**Question: How far apart are the air fingers that enter a gel layer when the gap opens?**

A disc of low-yield thermal gel fills the gap $b$ = 200 µm between a power module and its cold plate. I model it as a Newtonian liquid, with the yield stress set to zero, and assume a radius $R$ = 20 mm, a viscosity $\mu$ = 10 Pa s and a surface tension $S$ = 0.02 N/m. During a thermal cycle the plates separate at an assumed speed $\dot b$ = 1 µm/s, and air enters from the rim. For the finger spacing I have

$$\lambda=\pi b\sqrt{\frac{S}{\mu U}}.$$

What do I put in for $U$, and what spacing results?

---

**Answer**

**A wrong attempt first (its result is incorrect)**

The one speed among the data is that of the plates, so take

$$U=\dot b. \tag{W1}$$

The formula then gives

$$\lambda_{\rm w}=\pi b\sqrt{\frac{S}{\mu\dot b}}, \tag{W2}$$

which is 28.1 mm. The rim would hold $2\pi R/\lambda_{\rm w}$ = 4.5 wavelengths. Both numbers are wrong, although the units are in order.

**The symptom**

Check the volume of gel, $V=\pi R^2b$. If the rim retreats at speed $U=-\dot R$, then

$$\dot V=\pi R^2\dot b-2\pi RbU. \tag{1}$$

The opening gap adds 1.26 mm³/s of space between the plates. A rim retreating at $\dot b$ gives up 0.0251 mm³/s, too little by a factor of 50. The attempt therefore has an incompressible layer gaining volume with no supply.

**The faulty line**

It is (W1). The speed $\dot b$ is normal to the plates, whereas $U$ is the speed of the air–gel front *along* them. Setting $\dot V=0$ in (1) gives

$$U=\frac{R\,\dot b}{2b}. \tag{2}$$

**The mended derivation**

The premises are these:

- The plates are rigid and parallel, with no slip. The liquid is incompressible and does not cavitate.
- Inertia and gravity are omitted, and the air is at uniform pressure.
- In-plane lengths are taken as long compared with $b$, so that lubrication theory applies.
- Wetting is neglected: no film stays on the plates, and the meniscus curvature across the gap adds the same pressure jump all along the rim.

The spacing is defined as the wavelength with the largest instantaneous growth rate at the present $b$ and $R$.

With $z$ measured across the gap, the velocity profile is $-z(b-z)\nabla p/(2\mu)$. Its gap average is

$$\mathbf u=-M\nabla p,\qquad M=\frac{b^2}{12\mu}.$$

Volume conservation, $\dot b+b\,\nabla\cdot\mathbf u=0$, becomes $\nabla^2p=\dot b/(Mb)$. For a circular rim,

$$p_0=p_{\rm rim}+\frac{\dot b\,(r^2-R^2)}{4Mb},\qquad u_r=-\frac{\dot b\,r}{2b}.$$

This reproduces (2), and the pressure gradient at the rim is $U/M$.

Now displace the rim to $r=R+\epsilon\cos n\theta$, with integer $n\ge1$, and work to first order in $\epsilon$. The in-plane curvature is

$$\kappa=\frac1R+\frac{n^2-1}{R^2}\,\epsilon\cos n\theta.$$

The pressure perturbation is harmonic and regular at the centre, so it has the form $A(r/R)^n\cos n\theta$. On the displaced rim the liquid pressure must equal $S\kappa$ plus a constant, which fixes

$$A=\left[\frac{S(n^2-1)}{R^2}-\frac UM\right]\epsilon.$$

The rim moves with the gap-averaged velocity. Evaluating that velocity at the displaced position gives $\dot\epsilon=-(U/R)\,\epsilon-MnA/R$. The growth rate $\sigma=\dot\epsilon/\epsilon$ is therefore

$$\sigma=\frac UR\,(n-1)-\frac{MS}{R^3}\,n(n^2-1). \tag{3}$$

A nearly straight front is the limit $R\to\infty$ at fixed $U$ and wavenumber $k=n/R$:

$$\sigma=Uk-MSk^3. \tag{4}$$

The destabilising term comes from the in-plane pressure gradient $U/M$, which is why the front speed belongs in the formula. Surface tension damps the short waves. Setting $d\sigma/dk=0$ gives

$$k_*^2=\frac{U}{3MS}=\frac{4\mu U}{Sb^2},\qquad \sigma_*=\frac23\,Uk_*.$$

With $\lambda=2\pi/k_*$ and (2),

$$\boxed{\lambda=\pi b\sqrt{\frac{S}{\mu U}}=\pi b\sqrt{\frac{2Sb}{\mu R\,\dot b}}}$$

To check the straight-front limit, maximise (3) with $n$ treated as continuous. The maximum lies at $n^2=(k_*R)^2+1/3$. For your model this is $n$ = 31.63, against $k_*R$ = 31.62 from (4).

**The size of the error**

Dividing (W2) by the boxed result gives

$$\frac{\lambda_{\rm w}}{\lambda}=\sqrt{\frac{U}{\dot b}}=\sqrt{\frac{R}{2b}}.$$

Viscosity, surface tension and separation speed all cancel, and the slip overestimates the spacing whenever $R>2b$. Since $\sigma_*\propto U^{3/2}$, it also lengthens the growth time by the factor $(R/2b)^{3/2}$.

The growth rate $\sigma$ is plotted against the mode number $n=kR$, treated as continuous, for $b$ = 200 µm, $R$ = 20 mm and your values of $\mu$, $S$ and $\dot b$. With the front speed (2), the circular rim (3) and the straight front (4) lie close together, and both peak near $n$ = 31.6. With $U=\dot b$, only the first few modes grow, too slowly to show on this scale, and the mode that actually grows fastest would decay.

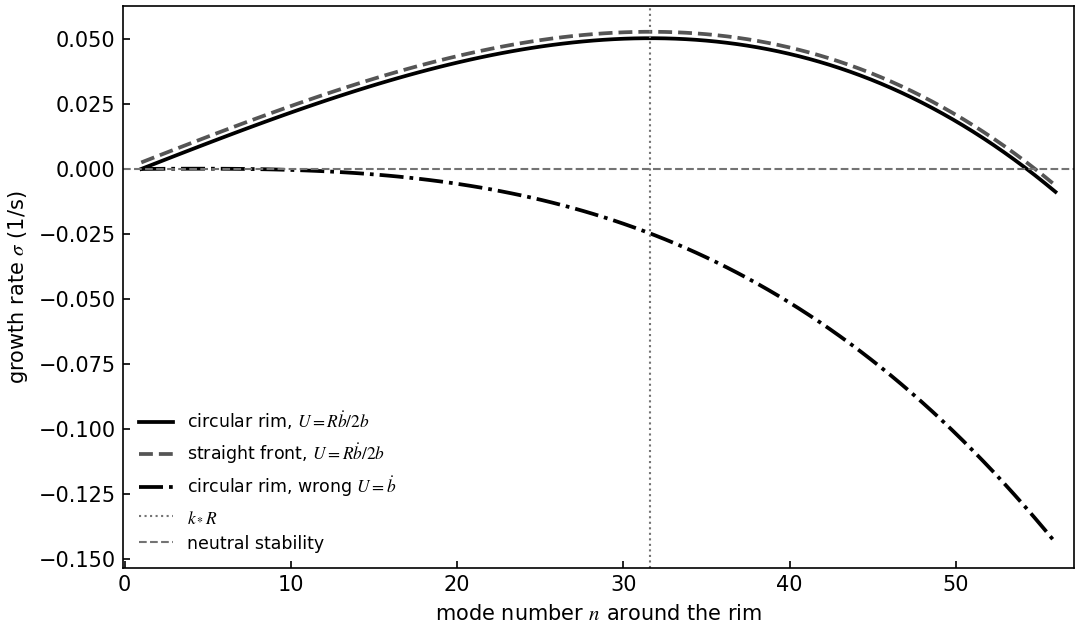

| Quantity | Wrong, with $U=\dot b$ | Mended, with (2) |
|---|---|---|
| Front speed (µm/s) | 1 | 50 |
| Spacing (mm) | 28.1 | 3.97 |
| Wavelengths around the rim | 4.47 | 31.6 |
| Growth time $1/\sigma_*$ (s) | 6710 | 19.0 |

For the Newtonian model with your assumed parameters, the fingers are **3.97 mm** apart. Using the plate speed makes that spacing too large by a factor of 7.07 and the growth time too long by a factor of 354.